\section*{Barrier height from a capacitance--voltage intercept: Pt on n-GaN}

\subsection*{Problem}

I consider a model Pt contact on the c-plane of n-type GaN, with uniform donor density $N=10^{17}\ \mathrm{cm^{-3}}$ at $T=300\ \mathrm{K}$. The contact is a disc of diameter $d=0.2\ \mathrm{mm}$. The bias $V$ is that of the metal relative to the semiconductor bulk, so that forward bias is positive. The small-signal capacitance readings, invented for this exercise, are:

\begin{center}
\begin{tabular}{cc}
$V$ (V) & $C$ (pF) \\
\hline
$0$ & $27.683$ \\
$-2$ & $15.710$ \\
$-4$ & $12.128$
\end{tabular}
\end{center}

For the field along the c axis I take the static dielectric constant $\varepsilon_r=10.4$ at 300 K (compiled value, Ioffe Institute), with $\varepsilon_s=\varepsilon_r\varepsilon_0$. The conduction band is parabolic and isotropic, with an assumed effective mass $m^*=0.2\,m_e$.

I want (a) the voltage intercept of $1/C^2$ and a check of the doping, (b) the built-in potential $V_{bi}$, (c) the barrier height $\phi_B$, and (d) the shifts in $\phi_B$ caused by leaving out the thermal correction and by doubling the assumed mass.

\subsection*{Premises}

I treat the junction as one-dimensional, with all donors ionised and no holes, traps, interfacial layer or series resistance. The polarisation is uniform in the GaN and so contributes no volume charge. Electrons obey Boltzmann statistics, and their quasi-Fermi level is constant through the space-charge layer at its bulk value. The barrier does not change with bias. By $\phi_B$ I mean the barrier of the electrostatic band profile, in volts, with the image-force term left out; a barrier that includes an image-force lowering $\Delta\phi$ is $\phi_B-\Delta\phi$.

\subsection*{Solution: charge and capacitance}

Let $\psi(x)=[E_c(x)-E_c(\infty)]/q$ be the upward band bending at depth $x$, with $q>0$ the elementary charge, and let $V_t=kT/q$. The electron density is $n=Ne^{-\psi/V_t}$. Since $\psi$ is minus the electrostatic potential measured from the bulk, Poisson's equation reads
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon_s}\left(1-e^{-\psi/V_t}\right).
\end{equation}
I multiply by $2\,d\psi/dx$ and integrate from the bulk, where both $\psi$ and its slope vanish:
\begin{equation}
\left(\frac{d\psi}{dx}\right)^2=\frac{2qN}{\varepsilon_s}\left[\psi-V_t\left(1-e^{-\psi/V_t}\right)\right].
\end{equation}
At the metal, $\psi=\psi_s=V_{bi}-V$. Gauss's law gives the semiconductor charge per area as $Q=\varepsilon_s|d\psi/dx|_{x=0}$, hence
\begin{equation}
Q^2=2q\varepsilon_sN\left[\psi_s-V_t\left(1-e^{-\psi_s/V_t}\right)\right].
\end{equation}
Differentiating this gives the capacitance of a contact of area $A$:
\begin{equation}
\frac{C}{A}=\frac{dQ}{d\psi_s}=\frac{q\varepsilon_sN\left(1-e^{-\psi_s/V_t}\right)}{Q}.
\end{equation}
I now square and invert, with the charge inserted:
\begin{equation}
\frac{1}{C^2}=\frac{2\left[\psi_s-V_t\left(1-e^{-\psi_s/V_t}\right)\right]}{q\varepsilon_sNA^2\left(1-e^{-\psi_s/V_t}\right)^2}.
\end{equation}
For $\psi_s\gg V_t$ I drop the exponentials and obtain the straight line
\begin{equation}
\frac{1}{C^2}=\frac{2}{q\varepsilon_sNA^2}\left(V_{bi}-V-\frac{kT}{q}\right).
\end{equation}
Its extrapolated zero is at $V_{int}=V_{bi}-kT/q$.

The origin of the correction shows in the charge relation. In the same limit it becomes
\begin{equation}
\psi_s=\frac{Q^2}{2q\varepsilon_sN}+\frac{kT}{q}.
\end{equation}
The first term is the potential drop across an abruptly ended depletion layer of the same charge. The electron tail smears the edge of that layer and adds the drop $kT/q$.

\subsection*{(a) Intercept and doping check}

With $y=1/C^2$ the three readings become
\begin{equation}
y_1=1304.9,\quad y_2=4051.8,\quad y_3=6798.6\quad(\mathrm{nF^{-2}}).
\end{equation}
The biases are equally spaced by $\Delta V=2\ \mathrm{V}$ about $-\Delta V$. I fit $y=\bar y-b(V+\Delta V)$. Setting the derivatives of the summed squared residuals with respect to $\bar y$ and $b$ to zero gives
\begin{equation}
\bar y=\frac{y_1+y_2+y_3}{3}=4051.8\ \mathrm{nF^{-2}},
\end{equation}
\begin{equation}
b=\frac{y_3-y_1}{2\Delta V}=1373.4\ \mathrm{nF^{-2}\,V^{-1}}.
\end{equation}
The fitted line reaches zero at
\begin{equation}
V_{int}=\frac{\bar y}{b}-\Delta V=\frac{4051.8\ \mathrm{nF^{-2}}}{1373.4\ \mathrm{nF^{-2}\,V^{-1}}}-2\ \mathrm{V}=0.950\ \mathrm{V}.
\end{equation}
A common factor in all the $y_i$ cancels here, so the intercept needs neither the area nor the permittivity. The slope does need them. With $A=\pi d^2/4=0.03142\ \mathrm{mm^2}$,
\begin{equation}
N_{CV}=\frac{2}{q\varepsilon_sbA^2}=1.00 \times 10^{17}\ \mathrm{cm^{-3}}.
\end{equation}
The ratio $N_{CV}/N$ is $1.000$, so the readings are consistent with the stated doping, which I use below.

\subsection*{(b) Built-in potential}

The thermal voltage is $kT/q=25.85\ \mathrm{mV}$. Adding it to the intercept gives
\begin{equation}
V_{bi}=V_{int}+\frac{kT}{q}=0.950\ \mathrm{V}+0.026\ \mathrm{V}=0.976\ \mathrm{V}.
\end{equation}
I can now check the dropped exponential. Among the three readings it is largest at $V=0$, where $e^{-V_{bi}/V_t}=4.0 \times 10^{-17}$. The straight-line form therefore holds for all three.

The plot below compares the full $1/C^2$ with the straight line at forward bias near $V_{bi}$, for $T=300\ \mathrm{K}$ and the fitted values of $b$ and $V_{int}$. The line reaches zero at $V_{int}$, a distance $kT/q$ short of $V_{bi}$, whereas the full curve bends away above it and is still positive at $V_{bi}$. The intercept is thus a property of the extrapolated line, not a bias at which $1/C^2$ itself vanishes.

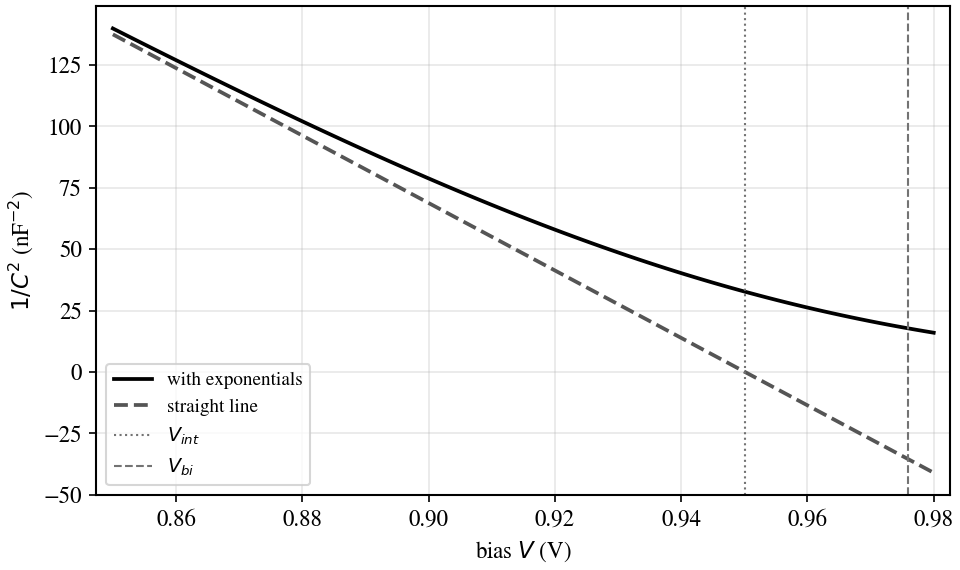

\subsection*{(c) Barrier height}

At $V=0$ the Fermi level is flat. The conduction-band edge at the metal lies $qV_{bi}$ above its bulk value, which itself lies $E_c-E_F$ above the Fermi level. Thus
\begin{equation}
\phi_B=V_{bi}+\frac{E_c-E_F}{q},
\end{equation}
with $E_c$ taken in the bulk. For the second term I integrate the parabolic density of states, spin included, with the Boltzmann factor:
\begin{equation}
N=\int_{E_c}^{\infty}\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\sqrt{E-E_c}\;e^{-(E-E_F)/kT}\,dE=N_ce^{-(E_c-E_F)/kT},
\end{equation}
\begin{equation}
N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}=2.24 \times 10^{18}\ \mathrm{cm^{-3}}.
\end{equation}
Solving for the Fermi-level offset gives
\begin{equation}
\frac{E_c-E_F}{q}=\frac{kT}{q}\ln\frac{N_c}{N}=0.080\ \mathrm{V}.
\end{equation}
The working formula and its value are then
\begin{equation}
\phi_B=V_{int}+\frac{kT}{q}+\frac{kT}{q}\ln\frac{N_c}{N}=1.056\ \mathrm{V}.
\end{equation}
The barrier energy of this model contact is $q\phi_B=1.056\ \mathrm{eV}$. It rests on the invented readings and the assumed mass, so it is not a measured property of Pt on GaN.

\subsection*{(d) Two shifts}

If I mistake $V_{int}$ for $V_{bi}$, the barrier comes out too low by $kT/q=25.9\ \mathrm{mV}$. Under the premises above, this error depends on temperature but not on doping or contact area.

The assumed mass enters through $N_c\propto(m^*)^{3/2}$. Doubling it at fixed readings raises the barrier by
\begin{equation}
\delta\phi_B=\frac{3}{2}\frac{kT}{q}\ln 2=26.9\ \mathrm{mV}.
\end{equation}
The intercept and $V_{bi}$ stay where they are, because neither contains $m^*$.